## Appendix: Response of the linear ageing rate of isolated Si–H bonds

**Model.** A plane silicon–oxide interface carries $N_0$ Si–H bonds per unit area, all intact at $t=0$. Neutral hydrogen diffuses with coefficient $D$ in the semi-infinite oxide and is reflected by the interface. Under constant stress, an intact bond releases its H atom at rate $k_f$ onto a hemisphere of radius $a$. Recapture occurs at rate $k_rc(a)$, where $c(r)$ is the atom's probability density at distance $r\ge a$. The bonds are taken as isolated, $t\ll 1/(N_0D)$. The density near each is taken as quasi-steady: $t\gg a^2/D$, and the bond's occupation changes little during $a^2/D$.

The steady solution vanishing at infinity, $c=c(a)\,a/r$, carries the outward current $-2\pi r^2D\,dc/dr=k_Dc(a)$, with $k_D=2\pi Da$. Escape competes with recapture, so its probability is

$$p=\frac{2\pi Da}{2\pi Da+k_r}.$$

For a bond broken with probability $\theta$, the balance $\dot\theta=k_f(1-\theta)-k_rc(a)=k_Dc(a)$ gives $\dot\theta=pk_f(1-\theta)$. The density of broken bonds is therefore

$$N=N_0\left[1-e^{-pk_ft}\right].$$

For $pk_ft\ll1$ it grows linearly, at the rate $R=N_0pk_f$.

**Question.** For a model low-$D$ oxide at 300 K, assume $D$ = 10⁻¹⁶ cm²/s, $a$ = 0.3 nm, $k_r$ = 2 × 10⁻²² cm³/s, $k_f$ = 10⁻⁵ s⁻¹ and $N_0$ = 10¹⁰ cm⁻². Then $p$ = 0.0861, and the time window lies between $a^2/D$ = 9.0 s and $1/(N_0D)$ = 1.0 × 10⁶ s. Assume Arrhenius laws for $k_f$, $D$ and $k_r$, with energies $E_f$ = 0.6 eV, $E_D$ = 0.5 eV and $E_r$ = 0.2 eV, at fixed $a$.

How does $R$ respond to doubling $k_f$, $D$ or $k_r$, to doubling both reaction coefficients, and to warming to 310 K?

**Reasoning.** Most released atoms are recaptured, so we estimate $R\approx N_0k_fk_D/k_r$.

- Doubling $k_f$ leaves $p$ unchanged and doubles $R$.
- Doubling $D$ speeds escape and nearly doubles $R$.
- Doubling $k_r$ favours recapture and nearly halves $R$.
- Doubling $k_f$ and $k_r$ together produces two nearly cancelling effects.
- Warming speeds release and, since $E_D>E_r$, favours escape, so $R$ rises by a larger factor than $k_f$.

**Calculation.** Multiplying $k_f$, $D$ and $k_r$ by $\phi_f$, $\phi_D$ and $\phi_r$ gives

$$\frac{R'}{R}=\frac{\phi_f\,\phi_D}{p\,\phi_D+(1-p)\,\phi_r},$$

with $p$ the original escape probability. The estimate above is the limit $p\to0$. Warming from $T$ to $T'$ gives $\phi_i=\exp[(E_i/k_B)(1/T-1/T')]$.

Compared with the estimate $N_0k_fk_D/k_r$, the calculated rate $R=N_0pk_f$ is always lower, as the plot of both in units of $N_0k_f$ against $k_D/k_r$ shows. The model oxide at 300 K lies at $k_D/k_r$ = 0.094, where recapture dominates and the estimate is only 9.4% too high. For $k_D\gg k_r$ nearly every released atom escapes, so $R$ levels off at the release limit $N_0k_f$ and no longer responds to $D$ or $k_r$.

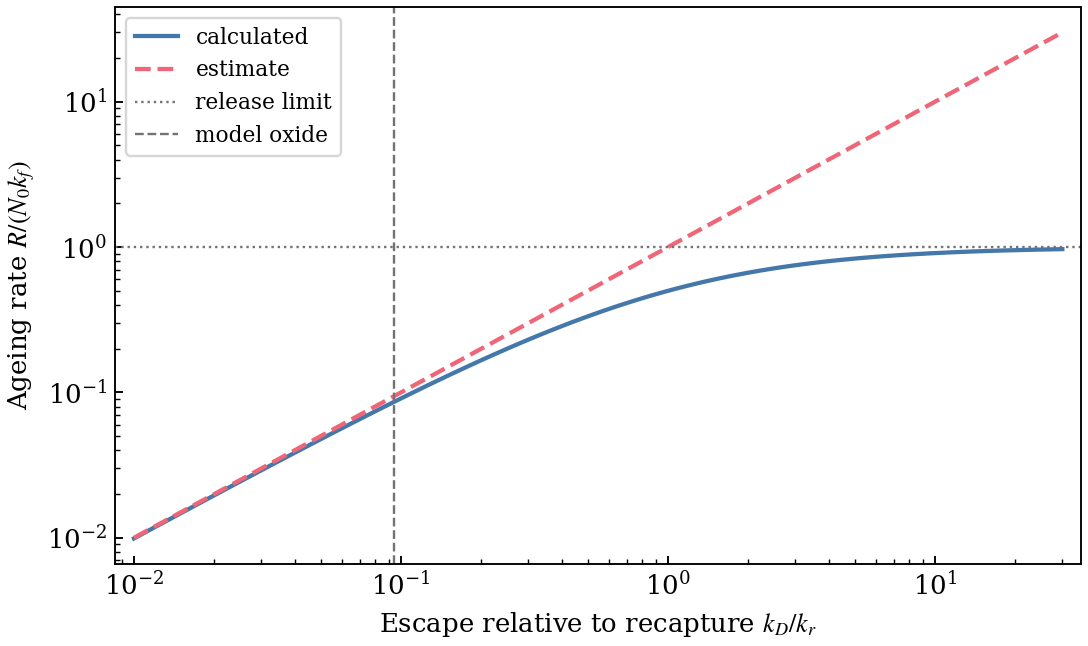

| Change | Estimate $\phi_f\phi_D/\phi_r$ | Calculated $R'/R$ |
|---|---|---|
| $k_f$ doubled | 2 | 2 |
| $D$ doubled | 2 | $2/(1+p)$ = 1.84 |
| $k_r$ doubled | 1/2 | $1/(2-p)$ = 0.523 |
| $k_f$ and $k_r$ doubled | 1 | $2/(2-p)$ = 1.05 |
| Warming to 310 K | 3.07 | 2.96 |

For small changes,

$$d\ln R=d\ln k_f+(1-p)\,(d\ln D-d\ln k_r),$$

so the model's apparent activation energy at 300 K is

$$k_BT^2\,\frac{d\ln R}{dT}=E_f+(1-p)(E_D-E_r),$$

or 0.874 eV.

**Longer stress.** Doubling the stress time from $t$ = 10⁴ s multiplies $N$ by $1+e^{-pk_ft}$ = 1.99. If instead the hydrogen of all bonds mixed into a planar layer of interface concentration $c_s$, with release and recapture in balance and $N\ll N_0$, then $k_fN_0=k_rNc_s$ and $N\propto c_s\sqrt{Dt}$ would give $N\propto t^{1/4}$, a factor of 1.19. Isolated bonds age linearly at first because their escape probability is independent of how many other bonds have broken.